# Ions that enter the sheath at rest: what the assumption costs in peak separation

**The result and its premises.** I take a collisionless sheath of fixed width $s$ with voltage $V_0+V_1\sin\omega t$ across it. Ions of mass $M$ and charge $e$ enter at a steady rate. The field keeps its shape in time,

$$E(x,t)=E_0(x)\left(1+\frac{V_1}{V_0}\sin\omega t\right),$$

with $x$ and $E$ counted positive towards the wafer. I work to first order in $V_1$ and to leading order in $1/\omega$. For a Child-law $E_0$ the two peaks of the ion energy distribution are then separated by

$$\Delta E_0=\frac{8eV_1}{3\omega s}\,v_0=\frac{8eV_1}{\omega\tau},\qquad v_0=\sqrt{\frac{2eV_0}{M}},\qquad \tau=\frac{3s}{v_0}.$$

The assumption I want to test is that ions start from rest at the sheath edge. It enters twice: in the speed at the wafer, and in the Child law itself, because the ion speed sets the space charge that shapes $E_0$.

**Dropping it.** I let each species enter at its own Bohm speed $v_B=\sqrt{kT_e/M}$. I keep $E_0=0$ at the edge, no electrons inside the sheath, and the same $s$ and $V_0$. Every ion then enters with energy $kT_e/2$, whatever its mass. At a given position the speeds of two species therefore stand in the fixed ratio of their $M^{-1/2}$.

The charge density is $\rho=\sum_i J_i/v_i$, with constant current densities $J_i$. Following one species along its mean orbit, I get

$$\frac{dE_0}{dt}=v\,\frac{dE_0}{dx}=\frac{v\rho}{\varepsilon_0}=\text{const}.$$

So the field felt by the ion grows linearly in time, in a mixture too. With $eE_0=Mat$, where $a$ is a constant for each species,

$$v=v_B+\frac{at^2}{2},\qquad x=v_Bt+\frac{at^3}{6}.$$

Let $T$ be the transit time and $v_s$ the mean-orbit speed at the wafer. Eliminating $a$ gives

$$T=\frac{3s}{v_s+2v_B},\qquad aT=\frac{2(v_s-v_B)(v_s+2v_B)}{3s}.$$

**Energy gained from the oscillation.** To first order in $V_1$, the change in arrival energy is the work of the oscillating field along the mean orbit. For entry phase $\varphi$,

$$\delta W=\frac{V_1}{V_0}\int_0^T Mat\,v(t)\,\sin(\omega t+\varphi)\,dt .$$

I integrate by parts. The lower end gives nothing, since the field vanishes there, and the leading term is

$$\delta W=-\frac{V_1}{V_0}\,\frac{MaT\,v_s}{\omega}\cos(\omega T+\varphi).$$

Entry phases are uniformly distributed, so the energy distribution peaks at the two extremes of this cosine. Their separation is

$$\Delta E=\frac{2V_1MaT\,v_s}{V_0\,\omega}.$$

I now set $\beta=v_B/v_0=\sqrt{kT_e/(2eV_0)}$ and $r=v_s/v_0=\sqrt{1+\beta^2}$. Inserting $aT$ and $Mv_0^2=2eV_0$,

$$\boxed{\frac{\Delta E}{\Delta E_0}=r\,(r-\beta)(r+2\beta)=1+\beta-\frac{\beta^2}{2}+\dots}$$

At $\beta=0$ the original result returns. The first correction is $+\beta$, which goes as the square root of the entry energy. The faster arrival contributes the factor $r=1+\beta^2/2+\dots$, which has no linear term. The whole linear term comes from the wall field: at fixed $s$ and $V_0$, ions that enter moving make the field at the wafer stronger.

**A trap in the second form.** The true transit time is $T=\tau/(r+2\beta)$, shorter than $\tau$. If I put $T$ in place of $\tau$ in $8eV_1/(\omega\tau)$, I overshoot, because

$$\Delta E=\frac{8eV_1}{\omega T}\,\frac{r}{r+\beta}=\frac{8eV_1}{\omega T}\,(1-\beta+\dots).$$

The two forms of the original result agree for ions starting from rest, but they need corrections of opposite sign once the ions enter moving.

The plot below shows the separation relative to $\Delta E_0$ as a function of $\beta$, at leading order in $1/\omega$ and with $s$, $V_0$, $V_1$ and $\omega$ the same for entry at rest and entry at the Bohm speed. The full factor stays close to $1+\beta$ and bends slightly below it. Putting $T$ in place of $\tau$ gives a curve that starts with twice the slope, so the overshoot grows with the entry speed.

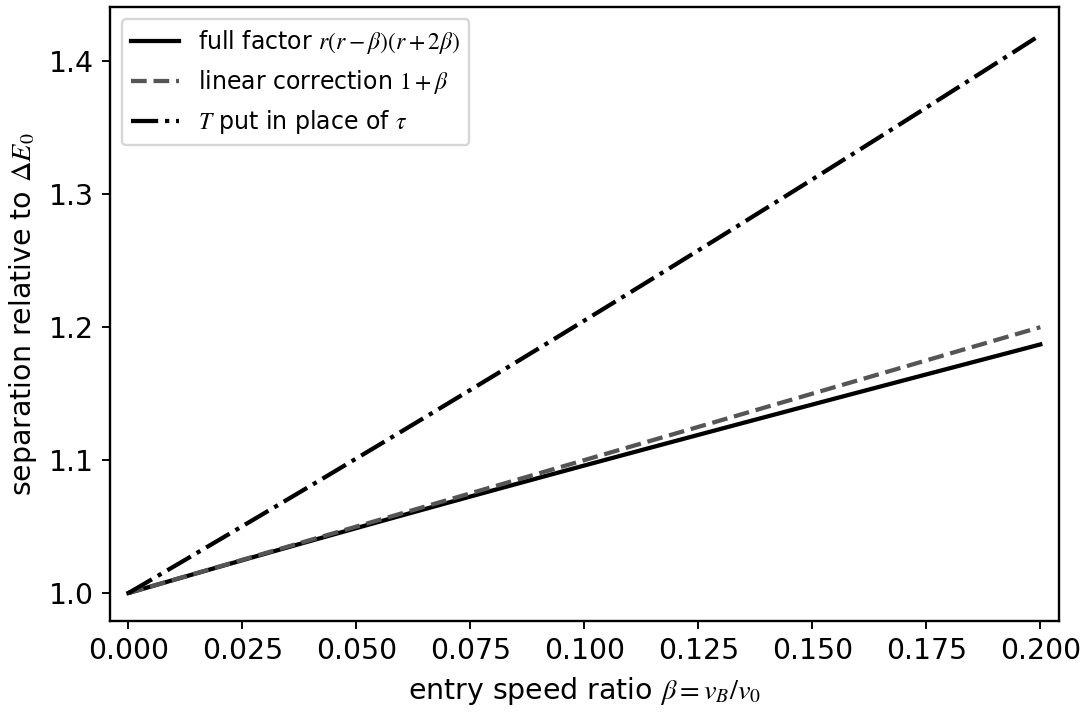

**Size in the fluorocarbon etcher.** I use a model sheath at 27 MHz containing $\mathrm{CF_3^+}$ (69.0 amu) and $\mathrm{CF^+}$ (31.0 amu). The assumed parameters are $V_0=$ 200 V, $V_1=$ 40 V, $s=$ 3 mm and $kT_e=$ 3 eV. They give $\beta=$ 0.0866, the same for both ions. The linear correction is 8.66 %, and the full factor raises the separation by 8.35 %.

| Quantity | $\mathrm{CF_3^+}$ | $\mathrm{CF^+}$ |
|---|---|---|
| $\omega T$ | 54.9 | 36.8 |
| $\Delta E_0$, entry at rest (eV) | 4.96 | 7.40 |
| First correction $\beta\,\Delta E_0$ (eV) | 0.429 | 0.640 |
| $\Delta E$, full factor (eV) | 5.37 | 8.01 |
| $\Delta E$, work integral at finite $\omega$ (eV) | 5.38 | 8.02 |

The last row evaluates the integral for $\delta W$ numerically, without the expansion in $1/\omega$. It agrees with the full factor to within half a percent for both ions, so in this model the entry-speed correction stands clear of the finite-frequency one. Since $\beta$ does not depend on mass, the correction leaves the ratio of the two separations at $\Delta E(\mathrm{CF^+})/\Delta E(\mathrm{CF_3^+})=\sqrt{M(\mathrm{CF_3^+})/M(\mathrm{CF^+})}=$ 1.49.